# Scattering time and dielectric relaxation time in doped silicon

**Student:** I model a doped substrate as a conductance in parallel with a capacitance. The capacitance comes from the permittivity of the crystal, which is positive. How could free electrons turn the real permittivity negative?

**Lecturer:** Through their inertia. An electron that needs a time $\tau$ to follow the field carries a current that lags the field. Part of that current opposes the displacement current. The claim to prove has two parts. First,
$$\varepsilon'(\omega)=\varepsilon_L-\frac{\sigma_0\tau}{1+\omega^2\tau^2}.$$
Second, this is negative at low frequency if and only if $\tau$ exceeds the dielectric relaxation time $\tau_d=\varepsilon_L/\sigma_0$. Here $\varepsilon_L$ is the permittivity of the crystal without its free carriers, and $\sigma_0$ is the dc conductivity.

**Student:** Then I want the premises first, so that I know what I am agreeing to.

## Premises and conventions

**Lecturer:** There are four.

1. The material is homogeneous and isotropic. It holds $n$ free electrons per volume, each with charge $-e$ and a scalar effective mass $m$.
2. The mean drift velocity obeys the Drude equation with one constant scattering time $\tau>0$. There is no static magnetic field, and we keep terms linear in the electric field.
3. The bound charges respond without delay or loss, so $\varepsilon_L$ is a positive constant.
4. The response is local: the current density at a point depends on the field at that same point. Diffusion is left out.

I use SI units, and $\varepsilon_L$ and $\varepsilon'$ are absolute permittivities, in farads per metre. Oscillating quantities are real parts of complex amplitudes times $e^{-i\omega t}$, with $\omega>0$. A value at $\omega=0$ means the limit from above.

## From the equation of motion to the permittivity

**Student:** Start with one electron, then.

**Lecturer:** With the mean velocity of all of them:
$$m\frac{d\mathbf v}{dt}=-e\mathbf E-\frac{m\mathbf v}{\tau}.$$
The free-carrier current density is $\mathbf J=-ne\mathbf v$. Multiply the equation of motion by $-ne\tau/m$:
$$\tau\frac{\partial\mathbf J}{\partial t}+\mathbf J=\sigma_0\mathbf E,\qquad \sigma_0=\frac{ne^2\tau}{m}.\tag{1}$$
In a constant field the steady solution is $\mathbf J=\sigma_0\mathbf E$, so $\sigma_0$ is indeed the dc conductivity.

**Student:** You wrote a partial derivative where the equation of motion had a total one.

**Lecturer:** The difference is $(\mathbf v\cdot\nabla)\mathbf v$, which is quadratic in the drift velocity. Premise 2 drops it. The same premise lets us use the equilibrium density $n$ in the current, because a density change times a velocity is also of second order.

Now insert the time factor $e^{-i\omega t}$. Each time derivative becomes $-i\omega$, and (1) gives
$$\mathbf J=\sigma(\omega)\mathbf E,\qquad \sigma(\omega)=\frac{\sigma_0}{1-i\omega\tau}.$$
The bound charges and the vacuum contribute the displacement current $\varepsilon_L\,\partial\mathbf E/\partial t$. The total is
$$\mathbf J_{\rm tot}=\left[\sigma(\omega)-i\omega\varepsilon_L\right]\mathbf E=-i\omega\,\varepsilon(\omega)\,\mathbf E,\qquad \varepsilon(\omega)=\varepsilon_L+\frac{i\sigma(\omega)}{\omega}.$$
The last equality defines the complex permittivity. To separate its parts, multiply numerator and denominator of $\sigma(\omega)$ by $1+i\omega\tau$:
$$\frac{i\sigma(\omega)}{\omega}=\frac{i\sigma_0(1+i\omega\tau)}{\omega(1+\omega^2\tau^2)}
=-\frac{\sigma_0\tau}{1+\omega^2\tau^2}+\frac{i\sigma_0}{\omega(1+\omega^2\tau^2)}.$$
The real part of $\varepsilon(\omega)$ is therefore
$$\varepsilon'(\omega)=\varepsilon_L-\frac{\sigma_0\tau}{1+\omega^2\tau^2}.\tag{2}$$

**Student:** I use $e^{+j\omega t}$ in circuit work. Does the minus sign survive?

**Lecturer:** It does. With your convention the conductivity is $\sigma_0/(1+j\omega\tau)$ and the permittivity is $\varepsilon_L+\sigma/(j\omega)$. Both are the complex conjugates of mine. Conjugation reverses the imaginary part and leaves the real part alone.

**Student:** Still, you moved a conduction current into a permittivity. Isn't the negative sign a matter of bookkeeping?

**Lecturer:** The name is bookkeeping, but the current is not. Take a real field $E=E_0\cos\omega t$ along a fixed direction. The steady solution of (1) is
$$J=\frac{\sigma_0E_0}{1+\omega^2\tau^2}\left(\cos\omega t+\omega\tau\sin\omega t\right).\tag{3}$$
You can check it by substitution. In $\tau\,dJ/dt+J$ the sine terms cancel, and the cosine terms add to $\sigma_0E_0\cos\omega t$. Since $dE/dt=-\omega E_0\sin\omega t$, adding the displacement current gives
$$J_{\rm tot}=\sigma'(\omega)\,E+\varepsilon'(\omega)\,\frac{dE}{dt},\qquad \sigma'(\omega)=\frac{\sigma_0}{1+\omega^2\tau^2}.$$
So $\varepsilon'$ is the coefficient of the current a quarter period out of phase with the field. A measurement of total current and field fixes that coefficient, whatever we call its parts.

## The threshold

**Student:** Fine. Now the "if and only if". "Low frequency" sounds vague to me.

**Lecturer:** We can make it sharp. Put $\sigma_0=\varepsilon_L/\tau_d$ into (2):
$$\varepsilon'(\omega)=\varepsilon_L\left[1-\frac{\tau/\tau_d}{1+\omega^2\tau^2}\right].$$
Because $\varepsilon_L$ and $1+\omega^2\tau^2$ are positive,
$$\varepsilon'(\omega)<0\quad\Longleftrightarrow\quad 1+\omega^2\tau^2<\frac{\tau}{\tau_d}.\tag{4}$$
The left side of the second inequality is at least 1. If $\tau\le\tau_d$, no frequency satisfies it. If $\tau>\tau_d$, it holds for every frequency from zero up to, but not including,
$$\omega_0=\frac1\tau\sqrt{\frac{\tau}{\tau_d}-1}.\tag{5}$$
"Low frequency" means $0\le\omega<\omega_0$.

**Student:** What happens when the two times are equal?

**Lecturer:** Then the bracket becomes $\omega^2\tau^2/(1+\omega^2\tau^2)$. The real permittivity vanishes in the limit $\omega\to0$ and is positive at every $\omega>0$. That is why the condition is a strict inequality.

**Student:** I see a trap, though. By (1), $\sigma_0$ contains $\tau$. If I lengthen $\tau$, I also shorten $\tau_d$. Are these really two separate times?

**Lecturer:** It depends on what you hold fixed. At fixed resistivity and fixed $\varepsilon_L$, the time $\tau_d$ is fixed, and $\tau$ alone decides the sign. At fixed density and mass, define
$$\omega_p^2=\frac{ne^2}{m\varepsilon_L}=\frac{\sigma_0}{\varepsilon_L\tau}=\frac{1}{\tau\tau_d}.$$
Then $\tau/\tau_d=\omega_p^2\tau^2$, so the threshold reads $\omega_p\tau>1$. The ratio grows as the square of $\tau$, because both of your effects push the same way. Squaring (5) gives
$$\omega_0^2=\omega_p^2-\frac1{\tau^2}.$$
The crossing of $\varepsilon'$ lies below the plasma frequency $\omega_p$, and it moves to zero as $\omega_p\tau$ falls to 1.

## A check without sine waves

**Student:** At low frequency the electrons have plenty of time to follow the field. Why doesn't their lag disappear from the permittivity?

**Lecturer:** The phase lag does go to zero. But the displacement current also shrinks in proportion to frequency, so the two remain comparable. A ramp shows this without any phases. Let the field be zero before $t=0$ and $E=at$ afterwards, with $a>0$, and let the current start from zero. The solution of (1) is
$$J(t)=\frac{\sigma_0}{\tau}\int_0^t e^{-s/\tau}\,a(t-s)\,ds
=\sigma_0a\left(t-\tau+\tau e^{-t/\tau}\right).$$
Add the displacement current $\varepsilon_La$:
$$J_{\rm tot}(t)=\sigma_0at+(\varepsilon_L-\sigma_0\tau)a+\sigma_0\tau a\,e^{-t/\tau}.$$
When the exponential has died away, the electrons carry the ohmic current that belongs to the field a time $\tau$ earlier. The deficit is $\sigma_0\tau a$. The displacement current supplies $\varepsilon_La$. What remains beside the ohmic term is $(\varepsilon_L-\sigma_0\tau)a$, which is $\varepsilon'(0)\,dE/dt$.

**Student:** So for $\tau>\tau_d$ the total current settles below the ohmic line. Could it become negative?

**Lecturer:** Not on this ramp. Since $e^{-x}\ge1-x$, the bracket in $J(t)$ is nonnegative, and the displacement current is positive. On this ramp, a negative $\varepsilon'(0)$ means that the total current falls short of $\sigma_0E$ once the exponential has died away. It does not mean that the current runs backwards.

## Where the energy sits

**Student:** Here is my strongest objection. The energy density of a capacitor is $\varepsilon E^2/2$. With negative $\varepsilon'$, wouldn't the substrate store negative energy?

**Lecturer:** That formula counts electric energy for a permittivity that does not depend on frequency. Here the moving electrons store kinetic energy as well, so we must count both. With the field $E_0\cos\omega t$, the mean electric energy density, including the bound polarisation, is
$$u_E=\frac{\varepsilon_LE_0^2}{4}.$$
The kinetic energy density of the drift is
$$\frac{nmv^2}{2}=\frac{mJ^2}{2ne^2}=\frac{\tau J^2}{2\sigma_0}.$$
Take the mean of $J^2$ from (3). The squares of cosine and sine each average to $1/2$, and their product averages to zero:
$$\langle J^2\rangle=\frac{\sigma_0^2E_0^2}{(1+\omega^2\tau^2)^2}\,\frac{1+\omega^2\tau^2}{2}
=\frac{\sigma_0^2E_0^2}{2(1+\omega^2\tau^2)}.$$
Hence
$$u_K=\frac{\sigma_0\tau E_0^2}{4(1+\omega^2\tau^2)}.$$
Compare this with (2):
$$\varepsilon'(\omega)=\frac{4}{E_0^2}\left(u_E-u_K\right).\tag{6}$$
The stored energy is the sum $u_E+u_K$, which is positive. The real permittivity measures the difference. It is negative when the drift holds more energy than the electric field and the bound polarisation together.

**Student:** And the loss keeps its usual sign?

**Lecturer:** Yes. The part of the current proportional to $dE/dt$ does no net work over a period. The mean absorbed power density is $\sigma'E_0^2/2$, and $\sigma'$ is positive at every frequency.

## What relaxes in the dielectric relaxation time

**Student:** Now the name. If charge relaxes in $\tau_d$ and $\tau>\tau_d$, the charge must be gone before an electron scatters once. How can it relax without scattering?

**Lecturer:** It cannot follow the simple exponential law in that case. Let $\rho$ be a small departure of the free charge density from neutrality. Charge conservation gives $\partial\rho/\partial t=-\nabla\cdot\mathbf J$, and Gauss's law gives $\nabla\cdot\mathbf E=\rho/\varepsilon_L$. The divergence of (1) then becomes
$$\tau\frac{\partial^2\rho}{\partial t^2}+\frac{\partial\rho}{\partial t}+\frac{\rho}{\tau_d}=0.$$
Trying $\rho\propto e^{st}$ yields
$$s=\frac{-1\pm\sqrt{1-4\tau/\tau_d}}{2\tau}.$$
For $\tau\to0$ at fixed $\tau_d$, the root with the plus sign tends to $-1/\tau_d$. This is the exponential relaxation that gives $\tau_d$ its name. For larger $\tau$, we keep $\tau_d$ as the ratio $\varepsilon_L/\sigma_0$, which need no longer be a decay time.

**Student:** The square root turns imaginary at $\tau=\tau_d/4$, not at $\tau=\tau_d$. Have you just contradicted the threshold?

**Lecturer:** No, because these are two questions. For $\tau>\tau_d/4$ the charge oscillates at the angular frequency
$$\Omega=\sqrt{\frac{1}{\tau\tau_d}-\frac{1}{4\tau^2}},$$
and its envelope decays as $e^{-t/(2\tau)}$. That free motion makes the full complex permittivity vanish, at a complex frequency. Our threshold concerns the sign of the real part at real frequencies. In the range $\tau_d/4<\tau\le\tau_d$, a charge disturbance rings although $\varepsilon'$ is negative at no frequency.

**Student:** So ringing is no proof of negative permittivity.

**Lecturer:** Right. But negative permittivity does imply ringing in this model, since $\tau>\tau_d$ includes $\tau>\tau_d/4$. Both roots have a negative real part, so the disturbance dies out in either case.

## Back to the substrate network

**Student:** Then what is wrong with my conductance and capacitance?

**Lecturer:** One element is missing. Take a uniform block of area $A$ and thickness $d$ between ideal contacts, with a uniform field. Fringing fields and the magnetic inductance of the current path are left out. Multiply (1) by $d/\sigma_0$ and write the carrier current as $I_c=AJ$ and the voltage as $V=Ed$:
$$V=R_sI_c+L_k\frac{dI_c}{dt},\qquad R_s=\frac{d}{\sigma_0A},\qquad L_k=R_s\tau.$$
The carriers form a resistor in series with a kinetic inductance. The capacitance $C_s=\varepsilon_LA/d$ lies in parallel with that branch. The admittance is
$$Y=\frac{1}{R_s-i\omega L_k}-i\omega C_s,$$
and the effective parallel capacitance is
$$C_{\rm eff}=-\frac{\operatorname{Im}Y}{\omega}=C_s-\frac{L_k}{R_s^2+\omega^2L_k^2}.$$
This equals $\varepsilon'(\omega)A/d$. The two times are now circuit times: $L_k/R_s=\tau$ and $R_sC_s=\tau_d$. At low frequency, the block is inductive if $L_k/R_s>R_sC_s$.

**Student:** The geometry has dropped out of the condition.

**Lecturer:** It has, because $A$ and $d$ cancel in both products. The condition belongs to the material model.

## Illustration: n-type silicon of low resistivity

**Student:** Let me test it on n-type silicon at 300 K with a resistivity of 0.01 Ω cm. Which side of the threshold is it on?

**Lecturer:** The resistivity fixes $\sigma_0$. For $\varepsilon_L/\varepsilon_0$ we take the compiled static dielectric constant of silicon, 11.7 (Ioffe Institute, 300 K), and assume that doping leaves the bound response unchanged. Then
$$\tau_d=\frac{\varepsilon_L}{\sigma_0}$$
is 10.4 fs.

**Student:** The resistivity does not give me $\tau$.

**Lecturer:** It does not, so we need a model. Assume a drift mobility $\mu$ of 150 cm²/(V s) and an effective mass of 0.26 electron masses. In a steady field, the equation of motion gives a drift speed $e\tau E/m$, so $\mu=e\tau/m$ and
$$\tau=\frac{m\mu}{e}.$$
This is 22.2 fs. The ratio $\tau/\tau_d$ is 2.14, above 1, so the model has a negative real permittivity at low frequency.

**Student:** That verdict leans on your assumed mobility.

**Lecturer:** It does, and we can state how far. With the assumed mass and the given resistivity, $\tau=\tau_d$ at the mobility
$$\mu_c=\frac{e\tau_d}{m},$$
which is 70.1 cm²/(V s). A model with a smaller mobility and the same mass and resistivity has a positive $\varepsilon'$ at every frequency $\omega>0$.

At the assumed mobility of 150 cm²/(V s), $\varepsilon'$ is negative at low frequency, whereas at $\mu_c$ it only approaches zero from above and at $\mu_c/2$ it stays well above zero. The plot shows $\varepsilon'/\varepsilon_0$ against frequency for these three mobilities, with the resistivity held at 0.01 Ω cm, the mass at 0.26 electron masses and $\varepsilon_L/\varepsilon_0$ at 11.7. Only the curve for the assumed mobility crosses zero, at the marked frequency $\omega_0/(2\pi)$.

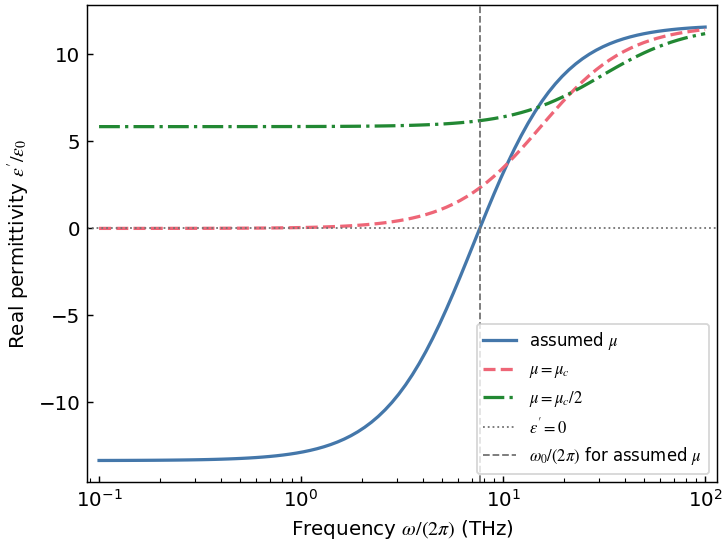

**Student:** What do I get at 10 GHz?

**Lecturer:** Equation (2) gives $\varepsilon'/\varepsilon_0$ = −13.3. The sign changes at $\omega_0/(2\pi)$, which is 7.67 THz by (5). At your frequency, the in-phase current exceeds the quadrature current by the factor
$$\frac{\sigma'}{\omega|\varepsilon'|},$$
which is 1350. The total current lags the field by 0.043 degrees.

**Student:** So the block is almost a pure resistor, and the small reactive part is inductive.

**Lecturer:** Yes, for this model. Its scattering time exceeds its dielectric relaxation time, and the sign of that small reactive part follows.